## Problem

Two $^{40}\mathrm{Ca}^+$ ions, each of mass $m$ and charge $e$, move along the axis of a harmonic well. The well has a constant single-ion angular frequency $\omega$ and a movable centre $q_0(t)$, with $q_0=0$ for $t<0$ and $q_0=d>0$ for $t>t_f$. The path $q_0(t)$ is piecewise continuous: it may have finitely many finite jumps, including jumps at $t=0$ and $t=t_f$. The motion is one-dimensional, nonrelativistic and undamped.

A transport is called *excitation-free* if it carries each eigenstate of the centre-of-mass motion in the initial well into the eigenstate with the same quantum number in the final well, up to a phase. Let $M$ be the total mass, twice $m$, and $q_c(t)$ the expectation value of the centre-of-mass coordinate. Define the displacement from the trap centre, the displacement energy and its time average by

$$u=q_c-q_0,\qquad E_d=\tfrac12M\omega^2u^2,\qquad \bar E_d=\frac1{t_f}\int_0^{t_f}E_d\,dt .$$

Prove the following for excitation-free transport, by two independent methods.

**(a)** The displacement energy is $E_d=M\ddot q_c^{\,2}/(2\omega^2)$, and

$$\bar E_d\ \ge\ E_{\min}=\frac{6Md^2}{\omega^2t_f^4}. \tag{1}$$

**(b)** If $|u(t)|\le\delta$ throughout, for a fixed $\delta>0$, then

$$t_f\ \ge\ t_{\min}=\frac2\omega\sqrt{\frac d\delta}. \tag{2}$$

Find the protocols that reach the bounds, state what each method assumes, and evaluate the results for a model trap. Dots denote time derivatives, and $s=t/t_f$. Protocols that differ at isolated instants count as the same.

## Common starting point: the centre-of-mass mode

With ion positions $z_1,z_2$ and momenta $p_1,p_2$, the Hamiltonian is

$$H_{\rm tot}=\frac12\sum_i\left[\frac{p_i^2}{m}+m\omega^2(z_i-q_0)^2\right]+\frac{e^2}{4\pi\epsilon_0|z_1-z_2|}.$$

Introduce the canonical pairs $Q=(z_1+z_2)/2$, $P=p_1+p_2$ and $r=z_1-z_2$, $p_r=(p_1-p_2)/2$. Then

$$p_1^2+p_2^2=\tfrac12P^2+2p_r^2,\qquad \sum_i(z_i-q_0)^2=2(Q-q_0)^2+\tfrac12r^2 ,$$

so that $H_{\rm tot}=H(t)+H_r$ with

$$H(t)=\frac{P^2}{2M}+\frac12M\omega^2(Q-q_0)^2, \tag{3}$$

$$H_r=\frac{p_r^2}{m}+\frac14m\omega^2r^2+\frac{e^2}{4\pi\epsilon_0|r|}.$$

The relative part $H_r$ commutes with $H(t)$ and does not contain $q_0$. The stretch motion therefore evolves as it would in a stationary well. The transport acts on a single oscillator of mass $M$ and frequency $\omega$, whose levels in a well at rest are $\varepsilon_n=(n+\tfrac12)\hbar\omega$. Both routes start from (3).

## Route A: wave function and optimal control

The method is to solve the Schrödinger equation in terms of a classical trajectory and then to optimise that trajectory.

### A1. Solution of the Schrödinger equation

Let $\phi_n(y)$ be the real, normalised oscillator eigenfunctions,

$$-\frac{\hbar^2}{2M}\phi_n''+\frac12M\omega^2y^2\phi_n=\varepsilon_n\phi_n .$$

Try a displaced and boosted eigenfunction, with real functions $q_c(t)$ and $S(t)$ still to be determined:

$$\psi_n(Q,t)=e^{i\theta}\phi_n(y),\qquad y=Q-q_c(t),\qquad \hbar\theta=M\dot q_c\,y+S(t)-\varepsilon_nt. \tag{4}$$

Because $\phi_n$ is real and has definite parity, this state has $\langle Q\rangle=q_c$ and $\langle P\rangle=M\dot q_c$. The function $q_c$ in (4) is thus the one defined in the problem.

At fixed $Q$ we have $\partial y/\partial t=-\dot q_c$, so the left side of the Schrödinger equation is

$$i\hbar\,\partial_t\psi_n=e^{i\theta}\left[\left(\varepsilon_n-M\ddot q_c\,y+M\dot q_c^2-\dot S\right)\phi_n-i\hbar\dot q_c\,\phi_n'\right].$$

On the right side write $Q-q_0=y+u$ and use the eigenvalue equation:

$$H\psi_n=e^{i\theta}\left[\left(\varepsilon_n+\tfrac12M\dot q_c^2+M\omega^2u\,y+\tfrac12M\omega^2u^2\right)\phi_n-i\hbar\dot q_c\,\phi_n'\right].$$

The terms in $\phi_n'$ agree. Equating the coefficients of $y\phi_n$ and of $\phi_n$ gives

$$\ddot q_c=-\omega^2u=-\omega^2(q_c-q_0), \tag{5}$$

$$\dot S=\tfrac12M\dot q_c^2-\tfrac12M\omega^2u^2 .$$

Equation (5) is Newton's equation for a classical particle in the moving well, and $S$ is its action. Neither depends on $n$. At a jump of $q_0$ the acceleration jumps while $q_c$, $\dot q_c$ and $S$ stay continuous, so $\psi_n$ is continuous in time. No condition on the speed of the trap has been used.

### A2. Boundary conditions and energy

The state (4) starts as the $n$th eigenstate of the initial well if $q_c(0)=\dot q_c(0)=0$. At $t_f$ it is the $n$th eigenstate of the final well, up to a phase, if $q_c(t_f)=d$ and $\dot q_c(t_f)=0$. These final conditions are also necessary, since that eigenstate has $\langle Q\rangle=d$ and $\langle P\rangle=0$. Excitation-free transport is therefore equivalent to

$$q_c(0)=0,\qquad \dot q_c(0)=0,\qquad q_c(t_f)=d,\qquad \dot q_c(t_f)=0. \tag{6}$$

Conversely, take any trajectory that obeys (6) and has a continuous velocity and a piecewise continuous acceleration. By (5) it is produced by the trap path

$$q_0=q_c+\frac{\ddot q_c}{\omega^2},\qquad 0<t<t_f. \tag{7}$$

We may therefore optimise over trajectories instead of trap paths.

In the state (4), $\langle y\rangle=0$, and the virial theorem for $\phi_n$ assigns $\varepsilon_n/2$ to each of the kinetic and potential energies of the undisplaced oscillator. With $V$ the potential term of (3),

$$\langle V\rangle=\frac{\varepsilon_n}2+E_d,\qquad \langle H\rangle=\varepsilon_n+\frac12M\dot q_c^2+E_d. \tag{8}$$

Inserting $u=-\ddot q_c/\omega^2$ into the definition of $E_d$ gives the first statement of (a):

$$E_d=\frac{M\ddot q_c^{\,2}}{2\omega^2},\qquad \bar E_d=\frac{M}{2\omega^2t_f}\,J[q_c],\qquad J[q_c]=\int_0^{t_f}\ddot q_c^{\,2}\,dt .$$

### A3. Least mean energy

The integrand of $J$ depends on $\ddot q_c$ alone, so the Euler–Lagrange equation is $d^4q_c/dt^4=0$ and its solution is a cubic. The initial conditions leave $q_c=\alpha s^2+\beta s^3$. The final conditions read $\alpha+\beta=d$ and $2\alpha+3\beta=0$, which give

$$q_*(t)=d\,(3s^2-2s^3),\qquad \ddot q_*=\frac{6d}{t_f^2}(1-2s). \tag{9}$$

For this trajectory

$$J[q_*]=\frac{(6d)^2}{t_f^3}\int_0^1(1-2s)^2ds=\frac{12d^2}{t_f^3}.$$

To show that this stationary value is the global minimum, write any admissible trajectory as $q_*+\eta$, where $\eta$ and $\dot\eta$ vanish at both ends. Two integrations by parts give

$$\int_0^{t_f}\ddot q_*\ddot\eta\,dt=\left[\ddot q_*\dot\eta-\frac{d^3q_*}{dt^3}\,\eta\right]_0^{t_f}+\int_0^{t_f}\frac{d^4q_*}{dt^4}\,\eta\,dt=0 .$$

Hence

$$J[q_*+\eta]=J[q_*]+\int_0^{t_f}\ddot\eta^2dt\ \ge\ J[q_*].$$

Equality requires $\ddot\eta=0$, and with the end conditions this means $\eta=0$. Therefore

$$\boxed{\bar E_d\ \ge\ \frac{M}{2\omega^2t_f}\cdot\frac{12d^2}{t_f^3}=\frac{6Md^2}{\omega^2t_f^4}}$$

and the cubic is the unique minimiser. By (7) its trap path is

$$q_0(t)=d\left[3s^2-2s^3+\frac{6(1-2s)}{(\omega t_f)^2}\right],\qquad 0<t<t_f .$$

The trap jumps forward by $6d/(\omega t_f)^2$ at the start and by the same amount at the end. This distance is also the largest value of $|u|$ during the transport.

### A4. Least time

Treat $u$ as a control restricted to $[-\delta,\delta]$. With $v=\dot q_c$, equation (5) becomes

$$\dot q_c=v,\qquad \dot v=-\omega^2u ,$$

and the task is to steer $(q_c,v)$ from $(0,0)$ to $(d,0)$ in the least time.

The target can be reached, because the cubic satisfies the constraint once $t_f$ is large enough. The dynamics are linear and the control set is compact and convex. Filippov's existence theorem then guarantees a time-optimal control among the measurable functions.

By Pontryagin's maximum principle, this control has multipliers $\lambda_0,\lambda_1(t),\lambda_2(t)$, not all zero, with $\lambda_0\le0$ constant. At almost every instant it maximises the control Hamiltonian

$$K=\lambda_0+\lambda_1v-\lambda_2\,\omega^2u ,$$

and the maximum is zero because the final time is free. The multipliers obey

$$\dot\lambda_1=-\frac{\partial K}{\partial q_c}=0,\qquad \dot\lambda_2=-\frac{\partial K}{\partial v}=-\lambda_1 ,$$

so $\lambda_2$ is a polynomial of at most first degree in $t$. It cannot vanish identically: that would force $\lambda_1=0$, and then $K=0$ would force $\lambda_0=0$. Maximising $K$ gives

$$u=-\delta\,\operatorname{sgn}\lambda_2(t).$$

The optimal control thus sits at one of its two limits and switches at most once. Such a control is called *bang-bang*.

Without a switch the final velocity would be $\pm\omega^2\delta\,t_f\ne0$, so there is one switch, at some time $t_1$. The final velocity is then $\pm\omega^2\delta\,[t_1-(t_f-t_1)]$, which vanishes for $t_1=t_f/2$. Since $d>0$, the acceleration must be positive in the first half:

$$q_c=\begin{cases}\tfrac12\omega^2\delta\,t^2, & 0\le t\le t_f/2,\\ d-\tfrac12\omega^2\delta\,(t_f-t)^2, & t_f/2\le t\le t_f.\end{cases} \tag{10}$$

Continuity at $t_f/2$ requires $d=\omega^2\delta\,t_f^2/4$, that is,

$$\boxed{t_{\min}=\frac2\omega\sqrt{\frac d\delta}}$$

An optimum exists and a single candidate meets the necessary conditions, so this candidate is the optimum. It is piecewise constant in $u$ and hence admissible. By (7) the trap leads the mean position by $\delta$ in the first half, $q_0=q_c+\delta$, and trails it in the second half, $q_0=q_c-\delta$. It jumps by $+\delta$ at $t=0$, by $-2\delta$ at $t_f/2$ and by $+\delta$ at $t_f$.

## Route B: operator equations and sum rules

The method is to reduce excitation-free transport to two linear conditions on $u(t)$ and to extract the bounds from them by integral inequalities. No result of Route A is used.

### B1. Means and fluctuations

Let the initial state be any density operator with finite second moments and with $\langle Q\rangle=\langle P\rangle=0$. Each eigenstate of the initial well is such a state. The Heisenberg equations of (3) are

$$\dot Q=\frac PM,\qquad \dot P=-M\omega^2(Q-q_0).$$

They are linear, so their expectation values close:

$$\langle P\rangle=M\dot q_c,\qquad \frac{d\langle P\rangle}{dt}=-M\omega^2u. \tag{11}$$

Eliminating $\langle P\rangle$ gives $u=-\ddot q_c/\omega^2$ and hence $E_d=M\ddot q_c^{\,2}/(2\omega^2)$.

Now define the fluctuation operators $X=Q-q_c$ and $\Pi=P-\langle P\rangle$. Subtracting (11) from the operator equations removes the trap path:

$$\dot X=\frac\Pi M,\qquad \dot\Pi=-M\omega^2X .$$

The fluctuations evolve as in a well at rest. Since

$$\left\langle\tfrac12M\omega^2(Q-q_0)^2\right\rangle=\tfrac12M\omega^2\langle X^2\rangle+E_d ,$$

the displacement energy is the potential energy that the transport adds to that of the same initial state in a stationary well.

The fluctuation equations combine into

$$b=\sqrt{\frac{M\omega}{2\hbar}}\left(X+\frac{i\Pi}{M\omega}\right),\qquad \dot b=-i\omega b ,$$

so $b^\dagger b$ is a constant of the motion. At $t=0$, $b$ is the lowering operator of the initial well. If the final means are

$$\langle Q\rangle_{t_f}=d,\qquad \langle P\rangle_{t_f}=0, \tag{12}$$

then $b(t_f)$ is the lowering operator of the final well. The final quantum number then has the same probability distribution as the initial one. The levels are nondegenerate, so an eigenstate arrives as the corresponding eigenstate up to a phase. Conversely, each eigenstate of the final well has the means (12). Condition (12) is thus necessary and sufficient for excitation-free transport.

### B2. Two sum rules

Integrating (11) from the initial means gives

$$\langle P\rangle_t=-M\omega^2\int_0^tu(t')\,dt',\qquad q_c(t)=-\omega^2\int_0^t(t-t')\,u(t')\,dt'. \tag{13}$$

By (12), the first integral vanishes at $t_f$. In the second, the term proportional to $t_f\int u\,dt'$ then drops out, which leaves

$$\int_0^{t_f}u\,dt=0,\qquad \int_0^{t_f}t\,u\,dt=\frac d{\omega^2}.$$

Change to the variable $x=2t/t_f-1$, which runs over $[-1,1]$, and regard $u$ as a function of $x$. With $t=t_f(1+x)/2$ and $dt=t_f\,dx/2$, the sum rules become

$$\int_{-1}^1u\,dx=0,\qquad \int_{-1}^1x\,u\,dx=\frac{4d}{(\omega t_f)^2}. \tag{14}$$

Every piecewise continuous $u$ that obeys (14) belongs to an excitation-free protocol. To construct it, compute $q_c$ from (13) and set $q_0=q_c-u$. This $q_c$ solves (11) for that trap path with the right initial values, so by uniqueness it is the actual mean position, and (14) ensures (12).

### B3. The energy bound from Parseval's identity

Denote the Legendre polynomials by $L_k(x)$, with

$$L_0=1,\qquad L_1=x,\qquad L_k(\pm1)=(\pm1)^k,\qquad \int_{-1}^1L_jL_k\,dx=\frac{2}{2k+1}\ \text{ for } j=k ,$$

the integral being zero for $j\ne k$. They are complete among the square-integrable functions on $[-1,1]$, so

$$u=\sum_{k=0}^\infty c_kL_k(x),\qquad c_k=\frac{2k+1}2\int_{-1}^1u\,L_k\,dx .$$

The sum rules (14) fix the first two coefficients and put no condition on the others:

$$c_0=0,\qquad c_1=\frac32\cdot\frac{4d}{(\omega t_f)^2}=\frac{6d}{(\omega t_f)^2}.$$

Parseval's identity gives the time average of $u^2$ as

$$\overline{u^2}=\frac12\int_{-1}^1u^2dx=\sum_{k=0}^\infty\frac{c_k^2}{2k+1}.$$

The term $k=1$ equals $c_1^2/3=12d^2/(\omega t_f)^4$. Multiplying by $M\omega^2/2$ yields

$$\boxed{\bar E_d=\frac{6Md^2}{\omega^2t_f^4}+\frac{M\omega^2}2\sum_{k\ge2}\frac{c_k^2}{2k+1}} \tag{15}$$

No term of the sum is negative, which proves (1). Equality holds when all $c_k$ with $k\ge2$ vanish, that is, for $u=c_1x$. Equation (13) then gives

$$q_c=\omega^2c_1\left(\frac{t^2}2-\frac{t^3}{3t_f}\right)=d\,(3s^2-2s^3),$$

in agreement with (9).

### B4. The time bound from Hölder's inequality

If $|u|\le\delta$, then $xu\le\delta|x|$ at each point. The second sum rule gives

$$\frac{4d}{(\omega t_f)^2}=\int_{-1}^1x\,u\,dx\ \le\ \delta\int_{-1}^1|x|\,dx=\delta .$$

Solving for the duration,

$$\boxed{t_f\ \ge\ \frac2\omega\sqrt{\frac d\delta}}$$

Equality requires $xu=\delta|x|$ almost everywhere, so $u=\delta\operatorname{sgn}x$. This function is odd and therefore satisfies the first sum rule as well. By B2 it defines an excitation-free protocol, and the bound is reached. It has $u=-\delta$ in the first half and $u=+\delta$ in the second, and integrating it with (13) reproduces (10).

## What each route assumes

### Premises shared by both

1. **A rigid harmonic well and identical ions.** The frequency is constant and both ions feel the same quadratic potential. This gives the separation (3) and a mean force linear in $u$.
2. **Unitary motion along one axis.** The Hamiltonian contains no damping, noise or transverse coordinate.
3. **Rest at both ends.** The mean position and momentum go from $(0,0)$ to $(d,0)$. Excitation at intermediate times is allowed, and no condition is placed on $\omega t_f$.
4. **A stated cost and a stated constraint.** Bound (1) concerns $E_d$, which by (8) is one part of the energy above $\varepsilon_n$. The limit $\delta$ applies to the mean centre-of-mass displacement, not to the position of either ion or to the width of the wave packet.
5. **Freedom to jump.** Both optimal trap paths are discontinuous. The inequalities do not need this freedom, but the cases of equality do.

### Premises of Route A

Route A starts from an oscillator eigenstate. It uses the quadratic form of the potential at the first step: expanding $(y+u)^2$ leaves a term linear in $y$, which the inertial term $M\ddot q_c\,y$ cancels. In return it gives the full wave function and its phase at all times.

The Euler–Lagrange equation presupposes a trajectory with four derivatives, but it serves just to find the candidate. The comparison with $q_*+\eta$ extends the minimum to all trajectories with piecewise continuous acceleration. The maximum principle supplies necessary conditions, so the proof of (2) also rests on the existence theorem, with its conditions of reachability and a compact, convex control set.

### Premises of Route B

Route B needs an initial state with zero means and finite second moments. It therefore covers mixed states, including a thermal state of the initial well. Its mathematical premises are the completeness of the Legendre polynomials and elementary integral inequalities. It needs no existence theorem, because the cases of equality are constructed.

The sum rules follow from the momentum balance and the end conditions. For an arbitrary external potential, let $f(t)$ be the expectation value of the total external force. The Coulomb forces cancel in the sum, so $M\ddot q_c=f$. Replacing $-M\omega^2u$ by $f$ in B2 to B4 gives, for any motion of the means from rest to rest,

$$\overline{f^2}\ \ge\ \frac{12M^2d^2}{t_f^4},\qquad t_f\ \ge\ 2\sqrt{\frac{Md}{\max|f|}}.$$

In Route B the harmonic form is needed to convert force into displacement and energy, and to show that (12) suffices for excitation-free arrival.

### If the trap path must be continuous

A continuous $q_0$ requires a continuous $u$ that vanishes at both ends. Neither optimum has this property and each is unique, so both inequalities become strict. Their constants cannot be improved, as two families of protocols show.

For the energy, take $u=c_1(L_1-L_{2j+1})$ with integer $j\ge1$. It vanishes at $x=\pm1$ and obeys (14). Equation (15) gives

$$\frac{\bar E_d}{E_{\min}}=1+\frac3{4j+3},$$

which tends to 1 as $j\to\infty$. The member $j=1$ has $u=15d\,x(1-x^2)/(\omega t_f)^2$. It is the quintic trajectory $q_c=d\,(10s^3-15s^4+6s^5)$, with $\bar E_d=\tfrac{10}7E_{\min}$ and with $|u|$ largest at $x=\pm1/\sqrt3$.

For the time, take $u$ odd in $x$. On $[0,1]$ let it rise linearly from 0 to $\delta$ over a width $\sigma\le\tfrac12$, stay constant, and fall linearly to 0 over the same width. Then $\int_{-1}^1xu\,dx=\delta(1-\sigma)$, and (14) gives $t_f=t_{\min}/\sqrt{1-\sigma}$. This tends to $t_{\min}$ as $\sigma\to0$.

## Evaluation for the two-ion crystal

For a protocol of fixed shape, write the peak displacement as $\max|u|=\kappa\,d/(\omega t_f)^2$. The constraint then allows durations $t_f\ge\sqrt{\kappa d/\delta}\,/\omega$. From the results above, $\kappa=6$ for the cubic, $\kappa=4$ for the bang-bang shape and $\kappa=10/\sqrt3$ for the quintic. The bang-bang shape has constant $|u|$, so its displacement energy is constant and equals $8Md^2/(\omega^2t_f^4)=\tfrac43E_{\min}$.

In all three protocols the mean position trails the trap centre in the first half and leads it in the second, as the figure shows by plotting $u$ against $s$ at equal $d$, $\omega$ and $t_f$, in units of $d/(\omega t_f)^2$ so that each peak height is $\kappa$. The straight line of the cubic has the least mean square but the highest peak, while the bang-bang step has the lowest peak. Only the quintic starts and ends at $u=0$ and so needs no jump of the trap.

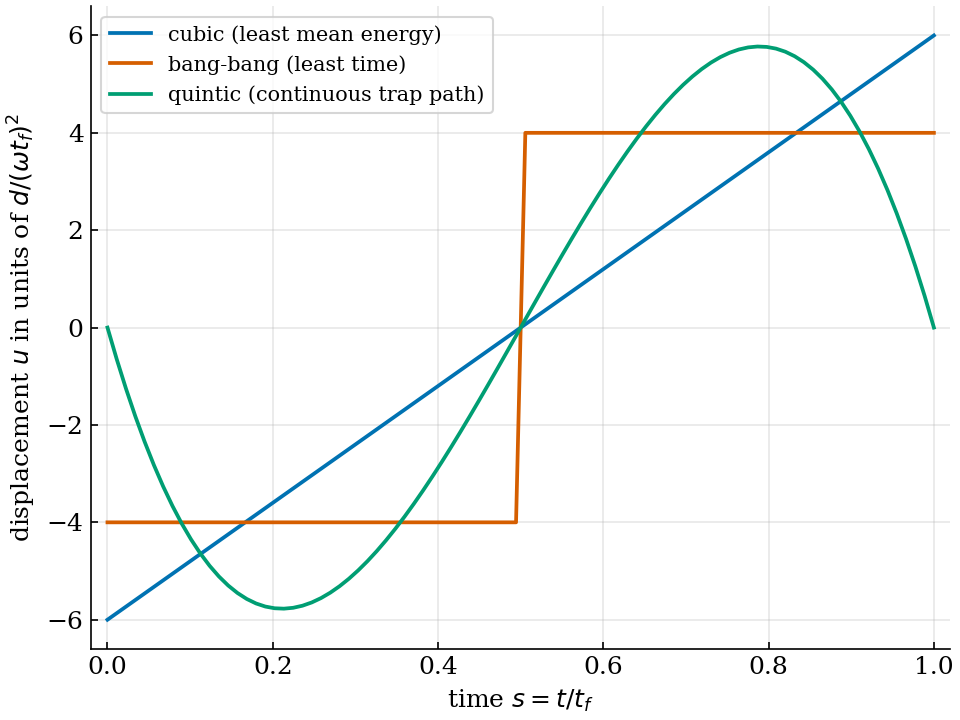

Take $m=$ 39.96 amu, $d=$ 200 µm and $t_f=$ 10 µs as given. For the model trap, assume a frequency $\omega/2\pi=$ 1 MHz and a displacement limit $\delta=$ 0.5 µm. The values below belong to this model. The mass of the mode is $M=$ 79.92 amu, and (1) and (2) give

- $E_{\min}=$ 8.07 × 10⁻²⁶ J, which is 122 times $\hbar\omega$;
- $t_{\min}=$ 6.37 µs, which is 6.37 trap periods.

| Shape | $\bar E_d/E_{\min}$ | $\bar E_d/\hbar\omega$ at the given $t_f$ | Peak displacement at the given $t_f$ (µm) | Shortest duration allowed by $\delta$ (µs) |
|---|---|---|---|---|
| Cubic | $1$ | 122 | 0.304 | 7.80 |
| Bang-bang | $4/3$ | 162 | 0.203 | 6.37 |
| Quintic | $10/7$ | 174 | 0.292 | 7.65 |

At the given duration all three peak displacements are below $\delta$, so the constraint does not prevent the cubic from reaching $E_{\min}$. In general the cubic is allowed for $t_f\ge\sqrt{3/2}\;t_{\min}$. For $t_{\min}\le t_f<\sqrt{3/2}\;t_{\min}$ it violates the constraint, and every allowed protocol has $\bar E_d>E_{\min}$. At $t_f=t_{\min}$ the bang-bang protocol is the sole choice, with $E_d=\tfrac12M\omega^2\delta^2$, here 988 times $\hbar\omega$.

The kinetic term of (8) is a separate contribution. For the cubic its time average is

$$\frac{Md^2}{2t_f^2}\int_0^{1}\left[6s(1-s)\right]^2ds=\frac{3Md^2}{5t_f^2}=\frac{(\omega t_f)^2}{10}E_{\min},$$

here 4.81 × 10⁴ times $\hbar\omega$. Both the kinetic term and $E_d$ are zero once the trap rests at $d$, so neither remains as excitation.

At equal $\omega$, $d$, $t_f$ and $\delta$, the crystal has twice the minimum mean displacement energy of a single ion, $E_{\min}=12md^2/(\omega^2t_f^4)$, and the same minimum time, since (2) does not contain the mass.